# Linearised Landau kinetic equation in the spin channel

## Question

The conduction electrons of a metal line are modelled as an isotropic Fermi liquid, unpolarised in equilibrium. A weak potential $\sigma U(\mathbf r,t)$ acts on them, with $\sigma=\pm1$ for the two spin directions along a fixed axis.

(a) Obtain the kinetic equation from the quasiparticle energy.
(b) Linearise it for a plane wave.
(c) Find the variable on which the linearised collision term depends.
(d) Give the Legendre components of that variable.
(e) Calculate the decay rate of a periodic spin modulation along the line.

## Premises and conventions

1. The occupation of the quasiparticle state $(\mathbf p,\sigma)$ is $n_{\mathbf p\sigma}(\mathbf r,t)$. In equilibrium it is
$$n_0(\varepsilon_p)=\frac{1}{e^{(\varepsilon_p-\mu)/k_BT}+1},$$
with $\mu$ measured from the band bottom. The velocity is $\mathbf v=\partial\varepsilon_p/\partial\mathbf p$.

2. With $\delta n=n-n_0$ and volume $V$, the local energy is
$$\tilde\varepsilon_{\mathbf p\sigma}=\varepsilon_p+\sigma U+\frac1V\sum_{\mathbf p'\sigma'}f_{\sigma\sigma'}(\mathbf p,\mathbf p')\,\delta n_{\mathbf p'\sigma'},\qquad f_{\sigma\sigma'}=f^s+\sigma\sigma' f^a .$$

3. $\tilde\varepsilon_{\mathbf p\sigma}(\mathbf r,t)$ acts as a classical Hamiltonian. This presupposes $\hbar|\omega|\ll\mu$ and $q\ll k_F$ for a disturbance of frequency $\omega$ and wavevector $\mathbf q$.

4. Collisions are binary, local and instantaneous. They conserve the sum of the local energies $\tilde\varepsilon$ and the number of quasiparticles of each spin. This classical form presupposes that $\hbar|\omega|$, $\hbar qv_F$ and $\hbar/\tau$ are small against $k_BT$, where $\tau$ is the collision time.

5. Spin–orbit coupling is absent, and the occupation stays diagonal in $\sigma$.

Since equilibrium is unpolarised, the linear equations separate into parts even and odd in $\sigma$. The source $\sigma U$ is odd, so the response is odd. Its charge density is proportional to $\sum_{\mathbf p\sigma}\delta n_{\mathbf p\sigma}=0$, and its charge current vanishes in the same way. No long-range Coulomb field arises, and the spin channel of the charged liquid obeys an equation of the neutral form.

## Solution

### (a) Kinetic equation

Hamilton's equations are

$$\dot{\mathbf r}=\frac{\partial\tilde\varepsilon}{\partial\mathbf p},\qquad \dot{\mathbf p}=-\frac{\partial\tilde\varepsilon}{\partial\mathbf r}.$$

Let $C$ be the rate at which collisions change the occupation. The balance in phase space reads

$$\frac{\partial n}{\partial t}+\nabla_{\mathbf r}\cdot(n\dot{\mathbf r})+\nabla_{\mathbf p}\cdot(n\dot{\mathbf p})=C .$$

The terms in which the derivatives act on the velocities are $n(\nabla_{\mathbf r}\cdot\nabla_{\mathbf p}\tilde\varepsilon-\nabla_{\mathbf p}\cdot\nabla_{\mathbf r}\tilde\varepsilon)=0$, because mixed derivatives commute. Hence

$$\frac{\partial n}{\partial t}+\frac{\partial\tilde\varepsilon}{\partial\mathbf p}\cdot\frac{\partial n}{\partial\mathbf r}-\frac{\partial\tilde\varepsilon}{\partial\mathbf r}\cdot\frac{\partial n}{\partial\mathbf p}=C. \tag{1}$$

### (b) Linearisation

Define the amplitude $\nu_{\mathbf p}$ by

$$\delta n_{\mathbf p\sigma}=\sigma\left(-\frac{\partial n_0}{\partial\varepsilon}\right)\nu_{\mathbf p}.$$

Define also the density of states for both spins, the thermal average and the dimensionless interaction:

$$N=\frac2V\sum_{\mathbf p}\left(-\frac{\partial n_0}{\partial\varepsilon}\right),\qquad \langle g\rangle=\frac{2}{NV}\sum_{\mathbf p}\left(-\frac{\partial n_0}{\partial\varepsilon}\right)g_{\mathbf p},\qquad F=Nf^a .$$

The spin sum in the local energy is

$$\sum_{\sigma'}(f^s+\sigma\sigma'f^a)\sigma'=2\sigma f^a .$$

The energy shift is therefore $\tilde\varepsilon-\varepsilon_p=\sigma w_{\mathbf p}$ with

$$w_{\mathbf p}=U+\langle F(\mathbf p,\mathbf p')\,\nu_{\mathbf p'}\rangle, \tag{2}$$

where the average runs over $\mathbf p'$.

Now keep the first-order terms of (1):

- The time derivative gives $\sigma(-\partial n_0/\partial\varepsilon)\,\partial_t\nu$.
- In the second term $\partial n/\partial\mathbf r$ is already of first order, so $\partial\tilde\varepsilon/\partial\mathbf p$ is replaced by $\mathbf v$. The term becomes $\sigma(-\partial n_0/\partial\varepsilon)\,\mathbf v\cdot\nabla\nu$.
- In the third term $\partial\tilde\varepsilon/\partial\mathbf r=\sigma\nabla w$ is of first order, so $\partial n/\partial\mathbf p$ is replaced by $\mathbf v\,\partial n_0/\partial\varepsilon$. With its minus sign the term becomes $\sigma(-\partial n_0/\partial\varepsilon)\,\mathbf v\cdot\nabla w$.

Write the linearised collision term as $C=\sigma(-\partial n_0/\partial\varepsilon)\,I$. Division by the common factor gives

$$\partial_t\nu_{\mathbf p}+\mathbf v\cdot\nabla(\nu_{\mathbf p}+w_{\mathbf p})=I .$$

For $\nu,U\propto e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ the derivatives become $\partial_t\to-i\omega$ and $\nabla\to i\mathbf q$. Multiplication by $i$ and insertion of (2) yield

$$\boxed{(\omega-\mathbf q\cdot\mathbf v)\,\nu_{\mathbf p}-\mathbf q\cdot\mathbf v\,\big[\langle F(\mathbf p,\mathbf p')\nu_{\mathbf p'}\rangle+U\big]=i\,I} \tag{3}$$

### (c) Variable of the collision term

For a collision $1+2\to3+4$ the net rate into state 1 contains the factor

$$n_3n_4(1-n_1)(1-n_2)-n_1n_2(1-n_3)(1-n_4).$$

Insert $n=n_0(\tilde\varepsilon)$, for which $n/(1-n)=e^{-(\tilde\varepsilon-\mu)/k_BT}$. Since $\tilde\varepsilon_1+\tilde\varepsilon_2=\tilde\varepsilon_3+\tilde\varepsilon_4$, the two products are equal and the factor vanishes. The collision term is thus zero for $n_0(\tilde\varepsilon)$, whatever the local energy is.

What remains to first order is linear in the deviation from this local equilibrium:

$$n-n_0(\tilde\varepsilon)=\delta n-\frac{\partial n_0}{\partial\varepsilon}\,\sigma w=\sigma\left(-\frac{\partial n_0}{\partial\varepsilon}\right)\bar\nu_{\mathbf p},\qquad \bar\nu_{\mathbf p}=\nu_{\mathbf p}+w_{\mathbf p}. \tag{4}$$

The coefficients of the linear functional may be taken at global equilibrium, because their change multiplied by $\bar\nu$ is of second order. So $I=I[\bar\nu]$, and (3) takes the form

$$\omega\,\nu_{\mathbf p}-\mathbf q\cdot\mathbf v\,\bar\nu_{\mathbf p}=i\,I[\bar\nu]. \tag{5}$$

Conservation of each spin number has two consequences:

- The chemical potentials may differ, $\mu_\sigma=\mu+\sigma\,\delta\mu$. Their sum over the colliding pair is the same before and after the collision, so the two products above stay equal. This state has $\bar\nu=\delta\mu$, independent of $\mathbf p$, and therefore $I[\text{const}]=0$.
- Summing $C$ over $\mathbf p$ at fixed $\sigma$ gives zero, hence $\langle I\rangle=0$.

### (d) Legendre components

Let $k_BT\ll\mu$, and let $\nu$, $F$ and $v$ vary little over the thermal width around the Fermi surface. Then $v=v_F$, and $\langle\dots\rangle$ becomes the average over directions on that surface. For amplitudes symmetric about $\mathbf q$, with $x=\hat{\mathbf p}\cdot\hat{\mathbf q}$, expand

$$\nu=\sum_l\nu_lP_l(x),\qquad F=\sum_lF_lP_l(\hat{\mathbf p}\cdot\hat{\mathbf p}').$$

The addition theorem for spherical harmonics and the orthogonality of the Legendre polynomials give

$$\langle P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}')P_{l'}(x')\rangle=\delta_{ll'}\,\frac{P_l(x)}{2l+1}.$$

With (2) and (4) it follows that

$$\boxed{\bar\nu_l=\left(1+\frac{F_l}{2l+1}\right)\nu_l+U\,\delta_{l0}} \tag{6}$$

**Check.** For $\omega=0$, equation (5) is solved by $\bar\nu=0$. If $1+F_0>0$, then (6) gives $\nu_0=-U/(1+F_0)$: a static potential lowers the occupation of the spin direction whose energy it raises.

### (e) Decay of a spin modulation

The collision term is given the assumed form

$$I[\bar\nu]=-\frac{\bar\nu-\bar\nu_0}{\tau},$$

which satisfies both conditions of part (c). It is further assumed that $F_l=0$ for $l\ge2$. The potential is off, $U=0$, and the interior of the line is treated as unbounded.

Set $\omega=-i\Gamma$, so that the modulation decays as $e^{-\Gamma t}$, and define $g=\Gamma\tau$ and $\kappa=qv_F\tau$.

**Conservation law.** The directional average of (5) is $\omega\nu_0=qv_F\langle x\bar\nu\rangle=qv_F\bar\nu_1/3$. With (6) this gives

$$\left(1+\frac{F_1}{3}\right)\nu_1=-\frac{3ig}{\kappa}\,\nu_0. \tag{7}$$

**Angular solution.** Multiply (5) by $\tau$ and insert $\nu=\bar\nu-w$:

$$[\,i(1-g)-\kappa x\,]\,\bar\nu=-ig\,w+i\bar\nu_0,\qquad w=F_0\nu_0+\frac{F_1}{3}\nu_1x .$$

Using $\bar\nu_0=(1+F_0)\nu_0$ and (7),

$$\bar\nu=\nu_0\,\frac{i(1+F_0-gF_0)-\dfrac{g^2F_1}{\kappa(1+F_1/3)}\,x}{i(1-g)-\kappa x}.$$

**Average.** For $g<1$ put $a=(1-g)/\kappa>0$. The required integrals are

$$\frac12\int_{-1}^{1}\frac{dx}{ia-x}=-i\arctan\frac1a,\qquad \frac12\int_{-1}^{1}\frac{x\,dx}{ia-x}=-1+a\arctan\frac1a .$$

Equating the average of $\bar\nu$ to $(1+F_0)\nu_0$ gives the condition for $g$:

$$1+F_0=\frac{1+F_0-gF_0}{\kappa}\arctan\frac1a+\frac{g^2F_1}{\kappa^2(1+F_1/3)}\left[1-a\arctan\frac1a\right]. \tag{8}$$

**Long wavelengths.** For $\kappa\to0$ seek the solution with $g$ of order $\kappa^2$. Then

$$\frac1\kappa\arctan\frac1a=1+g-\frac{\kappa^2}{3}+O(\kappa^4).$$

The square bracket in (8) is of order $\kappa^2$, so the $F_1$ term is of order $\kappa^4$. The terms of order $\kappa^2$ in (8) give $0=(1+F_0)(g-\kappa^2/3)-gF_0$, hence $g=(1+F_0)\kappa^2/3$, or

$$\Gamma=Dq^2,\qquad D=\frac{v_F^2\tau}{3}(1+F_0). \tag{9}$$

The parameter $F_1$ has dropped out of $D$, because the same component $\bar\nu_1$ carries the spin current and relaxes in collisions.

**Numbers.** The temperature is 300 K and the modulation has a wavelength of 20000 nm. The model's parameters are assumed:

| Assumed quantity | Value |
|---|---|
| Fermi velocity $v_F$ | 10⁶ m/s |
| Fermi wavevector $k_F$ | 10 nm$^{-1}$ |
| Collision time $\tau$ | 5 × 10⁻¹³ s |
| $F_0$ | −0.3 |
| $F_1$ | −0.15 |

The band is assumed parabolic, so $\mu=\hbar k_Fv_F/2=$ 3.29 eV.

The premises are checked first:

- $k_BT=$ 25.9 meV is less than a hundredth of $\mu$.
- $\hbar/\tau=$ 1.32 meV is less than a tenth of $k_BT$.
- $\hbar qv_F=$ 0.207 meV is less than a hundredth of $k_BT$, and $\hbar\Gamma$ is smaller still.
- $q/k_F=$ 3.14 × 10⁻⁵.

With $\kappa=$ 0.157, the numerical root of (8) is $g=$ 0.00575. The decay rate and the decay time are

$$\Gamma=\frac g\tau=1.15 × 10¹⁰\ \text{s}^{-1},\qquad \frac1\Gamma=8.69 × 10⁻¹¹\ \text{s}.$$

The long-wavelength law (9) gives $D=$ 0.117 m$^2$/s and $Dq^2=$ 1.15 × 10¹⁰ s$^{-1}$, which agrees with the root of (8) to within one per cent. **In this model line the spin modulation decays with a time constant of 8.69 × 10⁻¹¹ s.**

The plot below shows $\Gamma/q^2$ from the root of (8) against the wavelength $2\pi/q$ for the model's $F_1$ and for two larger values, with $F_0=$ −0.3, $v_F=$ 10⁶ m/s and $\tau=$ 5 × 10⁻¹³ s held fixed. At long wavelengths the three curves merge at the value $D$ of (9), which does not contain $F_1$. At short wavelengths they fall below $D$, the more so the larger $F_1$ is.

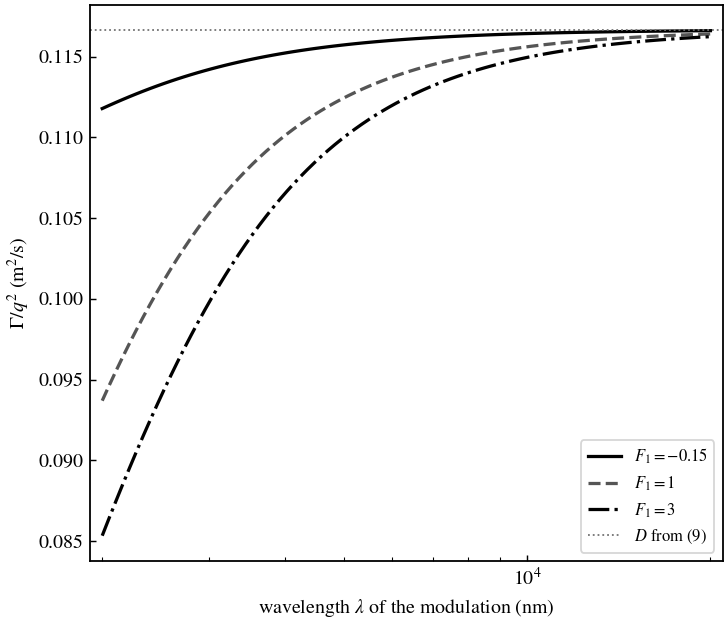

